\section*{One resistivity, two doping densities: germanium near the intrinsic point}

\subsection*{Problem}

Two germanium samples are held at $T=300\,\mathrm{K}$. All dopants are ionised, so the net acceptor density is $N=N_A-N_D$. It is positive for an excess of acceptors and negative for an excess of donors. The elementary charge $e$ is positive.

\textbf{Sample A} contains acceptors and no donors. Its resistivity is $\rho_A=0.02\,\Omega\,\mathrm{cm}$. Holes carry all the current, and their mobility follows the assumed model
\begin{equation}
\mu_h(N_A)=\frac{\mu_p}{1+\sqrt{N_A/N_r}} .
\end{equation}

\textbf{Sample B} is near intrinsic, and its net doping is unknown. Its resistivity is $\rho_B=53\,\Omega\,\mathrm{cm}$. Both carriers conduct, with fixed mobilities $\mu_n$ and $\mu_p$. The carriers are non-degenerate and in equilibrium. Acceptors are then added at unchanged temperature and mobilities, and the resistivity becomes $\rho_C=54\,\Omega\,\mathrm{cm}$.

The remaining data are as follows.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status \\ \hline
Band gap $E_g$ & $0.66\,\mathrm{eV}$ & compiled value, Wing 2021 \\
Conduction-band density $N_c$ & $10^{19}\,\mathrm{cm^{-3}}$ & assumed \\
Valence-band density $N_v$ & $5 \times 10^{18}\,\mathrm{cm^{-3}}$ & assumed \\
Electron mobility $\mu_n$ & $4000\,\mathrm{cm^2/(V\,s)}$ & assumed \\
Hole mobility $\mu_p$ & $2000\,\mathrm{cm^2/(V\,s)}$ & assumed \\
Reference density $N_r$ & $10^{17}\,\mathrm{cm^{-3}}$ & assumed \\
Relative error $\delta$ of $\rho_A$ and $\rho_B$ & $0.2\,\%$ & given
\end{tabular}
\end{center}

The numerical results belong to the model that these assumed parameters define.

\begin{enumerate}
\item Find $N_A$ in sample A and its relative error.
\item Find the largest resistivity that sample B could have at any net doping, and the doping at which it occurs.
\item Find every $N$ compatible with $\rho_B$, with its relative error.
\item Use $\rho_C$ to choose between the candidates.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Step 1. Convert with one carrier}

Full ionisation gives $p=N_A$ in sample A, so
\begin{equation}
\rho=\frac{1}{e\,N_A\,\mu_h(N_A)},\qquad
\ln\rho=-\ln N_A-\ln\mu_h+\text{const}.
\end{equation}
Define the error gain $G=d\ln N/d\ln\rho$ and the logarithmic slope $m=d\ln\mu_h/d\ln N_A$. Differentiating the logarithm gives
\begin{equation}
\frac{d\ln\rho}{d\ln N_A}=-(1+m),\qquad G=-\frac{1}{1+m}.
\end{equation}

\textbf{Predict.} The mobility falls as the doping rises. Does a small relative error in $\rho$ grow or shrink on its way to $N_A$?

It grows, because $-1<m<0$ makes $|G|>1$. Part of each change in $N_A$ is cancelled by the mobility, so a given change in $\rho$ calls for a larger change in $N_A$. With $x=\sqrt{N_A/N_r}$ the mobility model gives
\begin{equation}
m=-\frac{x}{2(1+x)},\qquad G=-\frac{2(1+x)}{2+x}.
\end{equation}
Here $m$ lies between $-1/2$ and $0$. The resistivity therefore falls steadily with $N_A$, and one density belongs to each resistivity.

To find it, insert the mobility into $\rho_A$ and collect the constants in $w$:
\begin{equation}
w\,x^2-x-1=0,\qquad w=e\,\rho_A\,\mu_p\,N_r .
\end{equation}
The units of $w$ are $\mathrm{C}\cdot\Omega\,\mathrm{cm}\cdot\mathrm{cm^2/(V\,s)}\cdot\mathrm{cm^{-3}}=1$, and its value is $w=0.641$. The product of the roots is $-1/w$, so one root is positive:
\begin{equation}
x=\frac{1+\sqrt{1+4w}}{2w}=2.25.
\end{equation}
Hence
\begin{equation}
N_A=N_r x^2=5.08 \times 10^{17}\,\mathrm{cm^{-3}},\qquad
\mu_h=615\,\mathrm{cm^2/(V\,s)}.
\end{equation}
The gain is $G=-1.53$. To first order, the relative error of $N_A$ is $|G|\delta=0.306\,\%$.

\subsubsection*{Step 2. Find the intrinsic density}

Let $E_c$ and $E_v$ be the band edges and $E_F$ the Fermi level. Non-degenerate carriers in equilibrium obey
\begin{equation}
n=N_c\,e^{-(E_c-E_F)/k_BT},\qquad p=N_v\,e^{-(E_F-E_v)/k_BT}.
\end{equation}
The Fermi level cancels in the product, and $E_c-E_v=E_g$. Thus $np=n_i^2$ with
\begin{equation}
n_i=\sqrt{N_cN_v}\;e^{-E_g/(2k_BT)} .
\end{equation}
With $k_BT=0.02585\,\mathrm{eV}$ this gives $n_i=2.02 \times 10^{13}\,\mathrm{cm^{-3}}$.

\subsubsection*{Step 3. Locate the resistivity maximum}

Charge neutrality, $p+N_D=n+N_A$, gives $N=p-n$. The conductivity of sample B is
\begin{equation}
\sigma=\frac1\rho=e\left(\mu_p\,p+\mu_n\,\frac{n_i^2}{p}\right).
\end{equation}

\textbf{Predict.} Electrons are the more mobile carriers here. Is the resistivity highest at $N=0$, on the donor side or on the acceptor side?

Complete the square:
\begin{equation}
\frac{\sigma}{e}=\left(\sqrt{\mu_p\,p}-n_i\sqrt{\frac{\mu_n}{p}}\right)^2+2n_i\sqrt{\mu_n\mu_p}.
\end{equation}
The square is never negative. It vanishes when $\mu_p\,p=\mu_n\,n$, that is, when holes and electrons carry equal currents. With $b=\mu_n/\mu_p$, the maximum therefore lies at
\begin{equation}
p_*=n_i\sqrt b,\qquad n_*=\frac{n_i}{\sqrt b},\qquad
\rho_{\max}=\frac{1}{2e\,n_i\sqrt{\mu_n\mu_p}} .
\end{equation}
Since $b>1$, holes outnumber electrons there: the peak is on the acceptor side. The product $e\,n_i\,\mu$ has the unit $\mathrm{C\,cm^{-3}\,cm^2/(V\,s)}=\Omega^{-1}\mathrm{cm^{-1}}$, so
\begin{equation}
\rho_{\max}=54.6\,\Omega\,\mathrm{cm},\qquad
p_*=2.86 \times 10^{13}\,\mathrm{cm^{-3}} .
\end{equation}
The corresponding net doping is
\begin{equation}
N_*=p_*-n_*=1.43 \times 10^{13}\,\mathrm{cm^{-3}} .
\end{equation}
For comparison, $n=p=n_i$ gives the intrinsic resistivity
\begin{equation}
\rho_i=\frac{1}{e\,n_i(\mu_n+\mu_p)}=51.5\,\Omega\,\mathrm{cm},
\end{equation}
which is smaller than $\rho_{\max}$.

\subsubsection*{Step 4. Invert the two-carrier formula}

Multiply the conductivity equation by $p/e$:
\begin{equation}
\mu_p\,p^2-\frac{p}{e\rho}+\mu_n\,n_i^2=0 .
\end{equation}
Let $r=\rho_{\max}/\rho$, so that $1/(e\rho)=2r\,n_i\sqrt{\mu_n\mu_p}$. The quadratic formula then gives
\begin{equation}
p_\pm=n_i\sqrt b\left(r\pm\sqrt{r^2-1}\right),\qquad
N_\pm=p_\pm-\frac{n_i^2}{p_\pm}.
\end{equation}

\textbf{Predict.} The reading $\rho_B$ lies between $\rho_i$ and $\rho_{\max}$. Will the two candidates have opposite doping types?

Follow the lower root. At $\rho=\rho_i$ the two roots are $n_i$ and $b\,n_i$. As $\rho$ rises to $\rho_{\max}$, $r$ falls to 1 and the lower root rises from $n_i$ to $n_i\sqrt b$. Both roots therefore exceed $n_i$ for $\rho_i<\rho<\rho_{\max}$, and both candidates are p-type. Knowing the doping type does not settle the answer in this interval. Below $\rho_i$ the lower root is smaller than $n_i$, so one candidate is n-type and the other p-type, and knowing the type does settle it.

For sample B, $r=1.0297$. The hole densities are
\begin{equation}
p_-=2.24 \times 10^{13}\,\mathrm{cm^{-3}},\qquad
p_+=3.65 \times 10^{13}\,\mathrm{cm^{-3}},
\end{equation}
and the net acceptor densities are
\begin{equation}
N_-=4.19 \times 10^{12}\,\mathrm{cm^{-3}},\qquad
N_+=2.53 \times 10^{13}\,\mathrm{cm^{-3}} .
\end{equation}

\subsubsection*{Step 5. Find the error gain with two carriers}

From $N=p-n_i^2/p$ follows $dN/dp=1+n/p$, and $n=p-N$ then gives the electron derivative:
\begin{equation}
\frac{dp}{dN}=\frac{p}{p+n},\qquad \frac{dn}{dN}=-\frac{n}{p+n}.
\end{equation}
The conductivity therefore changes as
\begin{equation}
\frac{d\sigma}{dN}=e\,\frac{\mu_p\,p-\mu_n\,n}{p+n}.
\end{equation}
Because $d\ln\rho=-d\ln\sigma$, the gain is
\begin{equation}
G=-\frac{\sigma}{N}\frac{dN}{d\sigma}
=-\frac{(p+n)(\mu_p\,p+\mu_n\,n)}{(p-n)(\mu_p\,p-\mu_n\,n)} .
\end{equation}
For $n/p\to0$ it tends to $-1$, which is the one-carrier result with $m=0$.

\textbf{Predict.} At which two dopings does $|G|$ diverge, and which candidate has a positive gain?

The first factor of the denominator vanishes at $N=0$, where a finite change in $N$ is divided by a vanishing $N$. The second vanishes at the peak, where $\rho$ does not respond to $N$ in first order. Between these points $p>n$ but $\mu_p\,p<\mu_n\,n$, so $G$ is positive. The lower candidate lies there. The values are
\begin{equation}
G_-=40.7,\qquad G_+=-7.92.
\end{equation}
To first order, the relative error $\delta$ of $\rho_B$ becomes $8.14\,\%$ in $N_-$ and $1.58\,\%$ in $N_+$.

\subsubsection*{Step 6. Choose the branch}

\textbf{Predict.} Adding acceptors raised the resistivity from $\rho_B$ to $\rho_C$. Which candidate survives?

Suppose that the sample started at $N_+$. It was then already beyond the peak, where $\mu_p\,p>\mu_n\,n$ and $d\sigma/dN>0$. Any added acceptors would have lowered $\rho$, contrary to the reading. Starting from $N_-$, the resistivity first rises continuously to $\rho_{\max}$, which exceeds $\rho_C$, so the reading can be reached. The original net doping was therefore $N_-$.

The net acceptor density $N$ is varied in the figure, which shows the resistivity of sample B at $T=300\,\mathrm{K}$ with the mobilities fixed at $\mu_n=4000\,\mathrm{cm^2/(V\,s)}$ and $\mu_p=2000\,\mathrm{cm^2/(V\,s)}$. The level $\rho_B$ meets the curve at $N_-$ and $N_+$, both positive and on opposite sides of the maximum. With added acceptors the curve climbs from $N_-$ to the level $\rho_C$, whereas from $N_+$ it only falls.

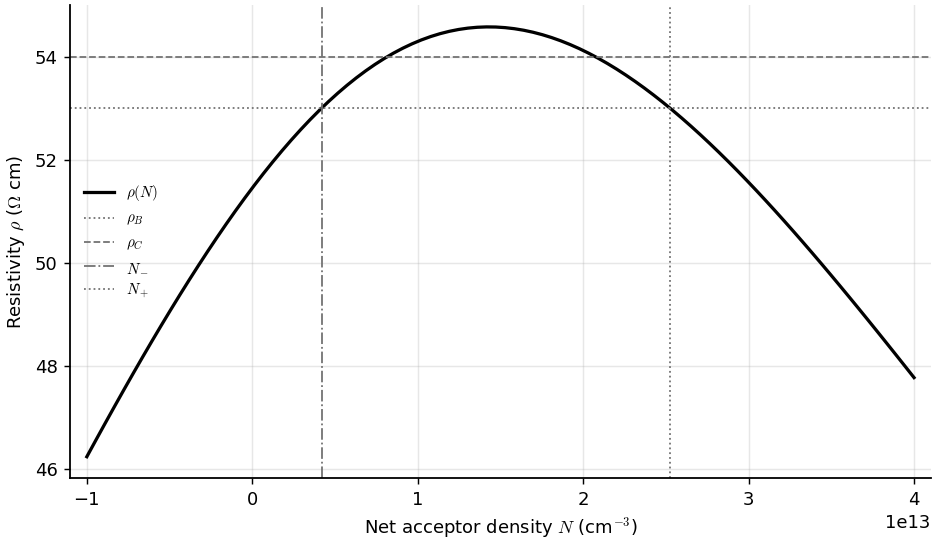

\subsection*{Answers}

\begin{enumerate}
\item Sample A has $N_A=5.08 \times 10^{17}\,\mathrm{cm^{-3}}$, with a relative error of $0.306\,\%$.
\item Sample B could reach at most $\rho_{\max}=54.6\,\Omega\,\mathrm{cm}$, at $N_*=1.43 \times 10^{13}\,\mathrm{cm^{-3}}$.
\item The reading $\rho_B$ allows $N_-=4.19 \times 10^{12}\,\mathrm{cm^{-3}}$, with an error of $8.14\,\%$, and $N_+=2.53 \times 10^{13}\,\mathrm{cm^{-3}}$, with an error of $1.58\,\%$.
\item The rise to $\rho_C$ after acceptors were added selects $N_-$ as the original net acceptor density.
\end{enumerate}